# Gutzwiller–Voros zeta function: limits and scaling

## Scales

Our model of a germanium donor is the planar anisotropic Kepler problem

$$H=\frac{p_x^2}{2m_l}+\frac{p_y^2}{2m_t}-\frac{\kappa}{r},\qquad \kappa=\frac{e^2}{4\pi\varepsilon_0\varepsilon}.$$

Take $\varepsilon=$ 16.2 (compiled value, Ioffe Institute) and assumed masses $m_l=$ 1.6 $m_e$, $m_t=$ 0.08 $m_e$. With $m=\sqrt{m_lm_t}$, the model has length $a=\hbar^2/(m\kappa)=$ 2.40 nm, energy $E_*=\kappa/(2a)=$ 18.5 meV and anisotropy $\gamma=m_l/m_t=$ 20.

At $E=-E_*/\nu^2$, measure lengths in $a\nu^2$ and momenta in $\hbar/(a\nu)$. The energy shell becomes

$$\gamma^{-1/2}p_x^2+\gamma^{1/2}p_y^2-2/r=-1.$$

Hence a primitive periodic orbit $p$ has action $S_p=2\pi\hbar\nu s_p$, with $s_p$ and the monodromy eigenvalues $\Lambda_p^{\pm1}$ independent of energy.

## Anisotropy

Near a collision along $x$ at time $\tau=0$, $|x|\propto|\tau|^{2/3}$ and $\kappa/|x|^3=2m_l/(9\tau^2)$. Small transverse displacements obey $\ddot y=-2\gamma y/(9\tau^2)$, so $y\propto|\tau|^\beta$ with $\beta=\frac12\pm\frac12\sqrt{1-8\gamma/9}$.

- For $\gamma\to1$: $\beta\simeq\frac12\pm\left[\frac16-\frac23(\gamma-1)\right]$.
- For $\gamma\gg1$: $|\mathrm{Im}\,\beta|\simeq\frac13\sqrt{2\gamma}\,[1-9/(16\gamma)]$.

Oscillation about the axis begins at $\gamma=9/8$; our model has $|\mathrm{Im}\,\beta|=$ 2.05.

## The product

Assume isolated orbits that avoid the centre, with $|\Lambda_p|>1$ and $S_p\gg\hbar$. With periods $T_p=dS_p/dE$ and Maslov indices $\sigma_p$, Gutzwiller's formula for the oscillating part of $\mathrm{Tr}(E-H)^{-1}$ reads

$$g=\frac1{i\hbar}\sum_pT_p\sum_{n\ge1}\frac{t_p^n}{1-\Lambda_p^{-n}},\qquad t_p=\frac{e^{iS_p/\hbar-i\pi\sigma_p/2}}{|\Lambda_p|^{1/2}}.$$

Take $\mathrm{Im}\,\nu$ large enough for absolute convergence. Expanding the denominator geometrically and using $dt_p/dE=iT_pt_p/\hbar$ gives $g=d\ln Z/dE$, where

$$Z=\prod_p\prod_{k\ge0}\left(1-t_p\Lambda_p^{-k}\right).$$

## Instability

One orbit contributes $\ln Z_p=-\sum_n t^n/[n(1-\Lambda^{-n})]$.

- For $|\Lambda|\gg1$: $\ln Z_p\simeq\ln(1-t)-t/\Lambda$.
- For $\Lambda=e^u$, $u\to0^+$, fix $z=te^{u/2}$ with $|z|<1$. Expanding the summand $z^n/[2n\sinh(nu/2)]$ gives $\ln Z_p\simeq-\mathrm{Li}_2(z)/u+uz/[24(1-z)]$, with $\mathrm{Li}_2$ the dilogarithm.

At first order in $t$, the factors $k\ge1$ contribute $1/(\Lambda-1)$ times the $k=0$ term, so the crossover is $\Lambda=2$.

## Shadowing

Assume one orbit per primitive cyclic binary word. Ordered by word length, the $k=0$ factor is

$$Z_0=1-t_0-t_1-(t_{01}-t_0t_1)-(t_{001}-t_0t_{01})-(t_{011}-t_{01}t_1)-\dots$$

The brackets are the curvature terms. For additive Maslov indices, $t_{01}=t_0t_1e^w$, where

$$w=\ln\rho+2\pi i\nu\Delta,\quad \rho=|\Lambda_0\Lambda_1/\Lambda_{01}|^{1/2},\quad \Delta=s_{01}-s_0-s_1.$$

For real $\nu$, the relative curvature $C=|e^w-1|$ obeys $C^2=(1-\rho)^2+4\rho\sin^2(\pi\nu\Delta)$.

- For $\nu|\Delta|\ll1$: $C^2\simeq(1-\rho)^2+\rho(2\pi\nu\Delta)^2$, so shadowing ($\rho\approx1$, small $\Delta$) makes the curvature small.
- For $\nu|\Delta|\gg1$: $C$ oscillates between $|1-\rho|$ and $1+\rho$.

For $\rho<2$, cancellation is first lost ($C=1$) at $\nu_c=\arccos(\rho/2)/(2\pi|\Delta|)$.

## Zeros

Let both symbols share $s$, $\sigma$, $|\Lambda|=L$ and hence $t$. With perfect shadowing, each of the $2^\ell$ strings of length $\ell$ weighs $t^\ell$, so $\ln Z_0=-\sum_\ell(2t)^\ell/\ell$ and $Z_0=1-2t$. Its zeros, for integer $j$, are

$$\nu_j=\frac{j+\sigma/4}{s}+\frac{i\ln(4/L)}{4\pi s}.$$

The product converges absolutely for $\mathrm{Im}\,\nu>\mathrm{Im}\,\nu_j$, which includes the real axis when $L>4$. For $L<4$, the cycle expansion continues it there.

Keeping the first curvature term gives $Z_0=(1-t)^2-e^wt^2$. The zero moves to $t=1/(1+e^{w/2})\simeq\frac12(1-w/4)$, so $\delta\nu\simeq iw/(8\pi s)$ for $|w|\ll1$ and $|\Delta|\ll s$.

## Numbers

Assume $s=$ 0.5, $L=$ 3, $\rho=$ 0.9 and $\Delta=$ 0.02. The model's unshifted zeros have $\mathrm{Im}\,\nu_j=$ 0.0458, so real energies lie outside the region of absolute convergence. The shortest orbits have $S=\hbar$ at $\nu=$ 0.318, and $\nu_c=$ 8.79. The first window with both large actions and $C<1$ is therefore 0.240 meV $<|E|\ll$ 183 meV.

As $\nu$ grows at fixed $\rho=$ 0.9 and $\Delta=$ 0.02, the plotted relative curvature $C$ rises from $1-\rho=$ 0.10, passes $C=1$ at $\nu_c$ and reaches its first maximum, $1+\rho=$ 1.9, at $\nu=$ 25. The window lies between the lines marking $S=\hbar$ and $\nu_c$. The form for $\nu|\Delta|\ll1$ follows the full curve closely there, but keeps rising where the full curve turns over.

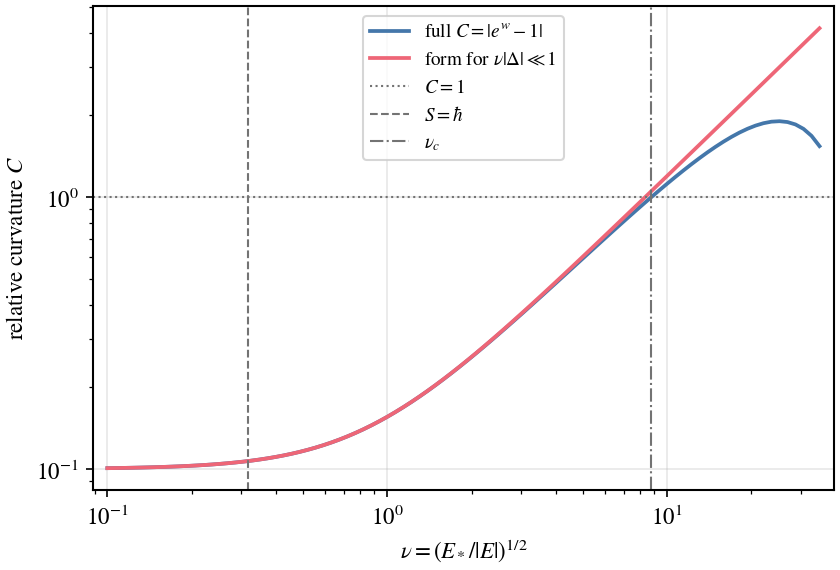

